\section*{Question}

I am modelling a germanium dioxide (GeO$_2$) film that starts as a glass and crystallizes from its outer surface. At $t=0$ there are $N$ nuclei per unit area, scattered at random over that surface. From each of them a crystal grows into the glass with the same speed $u$ in every direction. If the whole surface were crystalline at the start, a flat front would move down and the crystalline fraction of a film of thickness $h$ would be $ut/h$. What replaces this when growth starts from separate points and the crystals run into each other? I would like to see every step, including how the overlaps are counted.

\section*{Answer}

With $b=\sqrt{\pi N}$, and until the first crystals reach the bottom of the film, the fraction is
\begin{equation}
X(t)=\frac{1}{h}\left[ut-\frac{F(but)}{b}\right],\qquad ut\le h,
\label{eq:result}
\end{equation}
where $F$ is the Dawson function,
\begin{equation}
F(x)=e^{-x^2}\int_0^x e^{y^2}\,dy .
\label{eq:dawson}
\end{equation}
The term $F(but)/b$ is the thickness by which the crystalline volume per area lags behind that of a flat front. The derivation finds the probability that a point at a given depth has crystallized, and then averages over depth.

\subsection*{Premises}

\begin{enumerate}
\item The film fills $0\le z\le h$ and is laterally unbounded. Its outer surface is $z=0$, and $z$ is the depth.
\item The nuclei form a homogeneous Poisson process of density $N$ on $z=0$. They are all present at $t=0$ and have zero initial size. No nuclei form later, inside the film or at its lower face.
\item A crystal advances into glass at a constant speed $u$, equal in all directions, and stops where it meets another crystal.
\item Glass and crystal have the same density, so $h$ stays fixed.
\end{enumerate}

$X(t)$ denotes the expected crystalline volume fraction. Its relation to the fraction in a single film is derived below.

\subsection*{Step 1: Which points are crystalline?}

Take a point $P$ in the film and let $Q$ be its nearest nucleus, at distance $d$. The claim is that $P$ crystallizes at the time $d/u$, whatever the other crystals do.

It cannot happen earlier. A front moving at speed $u$ needs at least the time $d'/u$ to cover a distance $d'$, and every nucleus has $d'\ge d$.

It does not happen later either. The straight segment $QP$ lies inside the film, because a slab is convex. Let $S$ be a point on this segment and $Q'$ any other nucleus. The triangle inequality gives
\begin{equation}
|Q'S|\ge |Q'P|-|SP|\ge |QP|-|SP|=|QS| .
\end{equation}
So no other crystal reaches $S$ before the crystal from $Q$ can. The path from $Q$ to $P$ is not blocked, and $P$ is reached at $d/u$.

Hence $P$ is crystalline at time $t$ if and only if at least one nucleus lies within the distance $ut$ of it. This takes care of impingement: a point inside several overlapping hemispheres is counted once.

\subsection*{Step 2: The probability that a point is still glass}

Let $P$ lie at depth $z$. A nucleus at lateral distance $r$ from $P$ is within reach if
\begin{equation}
r^2+z^2\le u^2t^2 .
\end{equation}
For $z<ut$ these nuclei occupy a disc on the surface, of area
\begin{equation}
a(z,t)=\pi\left(u^2t^2-z^2\right).
\end{equation}
For $z>ut$ there is no such disc, and the point is glass with certainty.

The point remains glass if the disc contains no nucleus. To find this probability, first put $M$ nuclei independently and uniformly on a surface of area $M/N$. Each one misses the disc with probability $1-Na/M$. The Poisson process is the limit $M\to\infty$ at fixed $N$, so
\begin{equation}
P_{\mathrm{glass}}=\lim_{M\to\infty}\left(1-\frac{Na}{M}\right)^{M}=e^{-Na}.
\end{equation}
With $b^2=\pi N$, the probability that a point at depth $z$ is crystalline is therefore
\begin{equation}
p(z,t)=1-e^{-b^2\left(u^2t^2-z^2\right)},\qquad 0\le z\le ut,
\label{eq:profile}
\end{equation}
and $p=0$ for $z>ut$. It falls with depth and reaches zero at $z=ut$, the depth of the crystal tips directly below the nuclei.

\subsection*{Step 3: Averaging over the depth}

The expected volume fraction is the average of $p$ over the film. Expectation and volume integral may be exchanged by Fubini's theorem, since the integrand is an indicator with values 0 and 1. By premise 2, $p$ does not depend on the lateral position, which leaves the depth integral. For $ut\le h$ it ends at $z=ut$:
\begin{equation}
hX=\int_0^{ut}\left[1-e^{-b^2\left(u^2t^2-z^2\right)}\right]dz
=ut-e^{-b^2u^2t^2}\int_0^{ut}e^{b^2z^2}\,dz .
\end{equation}
Substitute $y=bz$ in the last integral:
\begin{equation}
e^{-b^2u^2t^2}\int_0^{ut}e^{b^2z^2}\,dz
=\frac{1}{b}\,e^{-(but)^2}\int_0^{but}e^{y^2}\,dy=\frac{F(but)}{b}.
\end{equation}
Division by $h$ gives Eq.~(\ref{eq:result}).

\subsection*{After the crystals reach the bottom}

For $ut\ge h$ the profile (\ref{eq:profile}) holds through the whole film, and the depth integral ends at $h$:
\begin{equation}
X=1-\frac{e^{-b^2u^2t^2}}{h}\int_0^h e^{b^2z^2}\,dz
=1-\frac{F(bh)}{bh}\,e^{-b^2\left(u^2t^2-h^2\right)},\qquad ut\ge h .
\end{equation}
At $ut=h$ both expressions give $1-F(bh)/(bh)$, so $X$ is continuous. The remaining glass then decays as a Gaussian in time.

\subsection*{From the expectation to one film}

Consider a window of area $A$ in the film. Let $C$ be the crystalline fraction of the vertical column below a surface point. It lies between 0 and 1, so its variance is at most $1/4$, and by the Cauchy--Schwarz inequality the covariance of two columns is at most $1/4$ as well. A column depends on the nuclei within the lateral distance $ut$. Two columns more than $2ut$ apart depend on disjoint parts of the Poisson process and are independent. The fraction $X_A$ in the window therefore satisfies
\begin{equation}
\mathrm{Var}(X_A)\le\frac{1}{A^2}\,A\,\pi(2ut)^2\,\frac14=\frac{\pi u^2t^2}{A}.
\end{equation}
This tends to zero as $A$ grows at fixed $t$, so the fraction in a sufficiently large window lies close to $X$ with a probability that tends to one.

\subsection*{A second route to the same result}

The average can also be taken column by column. Let $r$ be the distance from a surface point to its nearest nucleus. The probability that this distance exceeds $r$ is $e^{-\pi Nr^2}$, so its probability density is $2b^2r\,e^{-b^2r^2}$. The same nucleus is nearest to every point of the column below. By Step 1 the column is crystalline down to the depth $\sqrt{u^2t^2-r^2}$ if $r<ut$, and not at all if $r>ut$. For $ut\le h$ this gives
\begin{equation}
hX=\int_0^{ut}2b^2r\,e^{-b^2r^2}\sqrt{u^2t^2-r^2}\;dr .
\end{equation}
Set $z=\sqrt{u^2t^2-r^2}$, so that $r\,dr=-z\,dz$, and integrate by parts:
\begin{equation}
hX=e^{-b^2u^2t^2}\int_0^{ut}z\,\frac{d}{dz}\!\left(e^{b^2z^2}\right)dz
=ut-e^{-b^2u^2t^2}\int_0^{ut}e^{b^2z^2}\,dz .
\end{equation}
This is the expression found in Step 3.

\subsection*{Rate and limits}

Differentiating Eq.~(\ref{eq:dawson}) gives
\begin{equation}
F'(x)=1-2xF(x).
\label{eq:ode}
\end{equation}
The rate of crystallization for $ut<h$ follows:
\begin{equation}
\frac{dX}{dt}=\frac{u}{h}\left[1-F'(but)\right]=\frac{2bu^2t}{h}\,F(but).
\end{equation}
It starts from zero, because the nuclei have no initial surface from which to grow.

\textbf{Separate crystals, $but\ll1$ with $ut\le h$.} $F$ is odd, and $F'(0)=1$. Inserting $F=x+cx^3+\dots$ into Eq.~(\ref{eq:ode}) gives $3c=-2$, hence $F=x-\frac23x^3+\dots$ and
\begin{equation}
X\simeq\frac{2b^2u^3t^3}{3h}=\frac{N}{h}\,\frac{2\pi}{3}(ut)^3 .
\label{eq:early}
\end{equation}
This is the volume of $N$ separate hemispheres per unit area, divided by the film volume per unit area.

\textbf{Merged crystals, $but\gg1$ with $ut\le h$.} Two applications of l'H\^opital's rule to $2x\int_0^xe^{y^2}dy\,/\,e^{x^2}$ show that $2xF(x)\to1$. The lag behind a flat front becomes
\begin{equation}
\frac{F(but)}{b}\simeq\frac{1}{2\pi Nut},
\end{equation}
which shrinks with time. The crystals merge into a layer whose crystalline volume approaches that of a flat front.

Both limiting forms also bound the result. For $q>0$, $1-e^{-q}$ is smaller than $1$ and smaller than $q$. Using this in the integral of Step 3 shows that, for $0<ut\le h$, $X$ lies below the flat-front value $ut/h$ and below the hemisphere value (\ref{eq:early}).

\subsection*{Numerical illustration: a model GeO$_2$ film}

Take a film of thickness $h=100$~nm, held at constant temperature for $t=1200$~s. The nucleus density $N=0.0001$~nm$^{-2}$ and the front speed $u=0.05$~nm/s are assumed parameters, so the outcome belongs to this model film and is not a measured property of GeO$_2$.

The crystal tips have reached the depth $ut=60$~nm, which is less than $h$, so Eq.~(\ref{eq:result}) applies. The lateral length scale is $1/b=56.4$~nm. The argument of the Dawson function and its value are
\begin{equation}
but=1.06,\qquad F(but)=0.531.
\end{equation}
The lag is $F(but)/b=30.0$~nm, and the crystalline fraction is
\begin{equation}
X=\frac{60-30.0}{100}=0.300.
\end{equation}
A flat front would have given $ut/h=0.600$, and hemispheres counted without regard to overlap would have given $0.452$. The result lies below both, as the bounds require.

Step 3 gives the crystalline fraction $X(t)$, which is plotted here with the flat-front and hemisphere values for $h=100$ nm, $N=0.0001$ nm$^{-2}$ and $u=0.05$ nm/s. At early times $X$ follows the hemisphere curve, then drops below it as the crystals run into each other. It stays below the flat-front line throughout the plotted range.

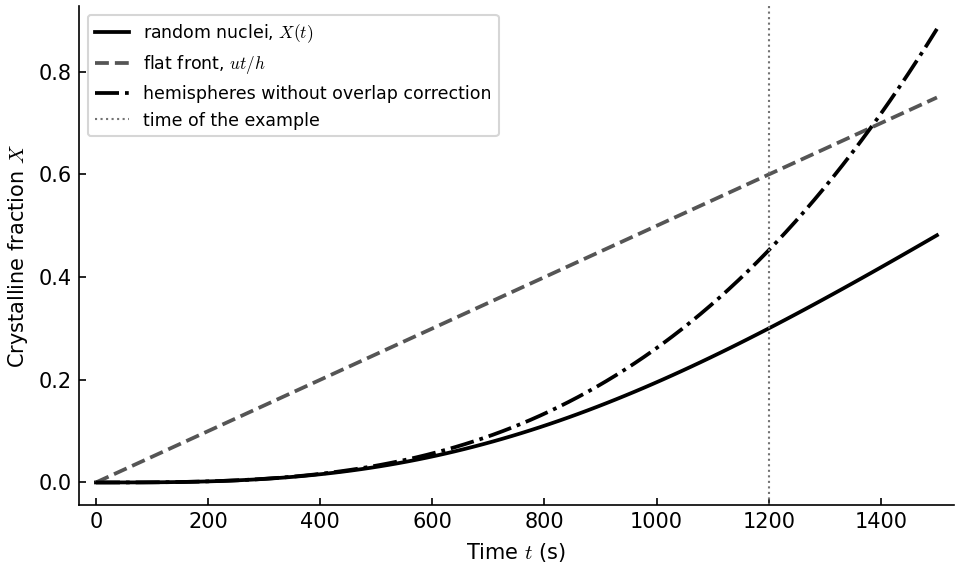

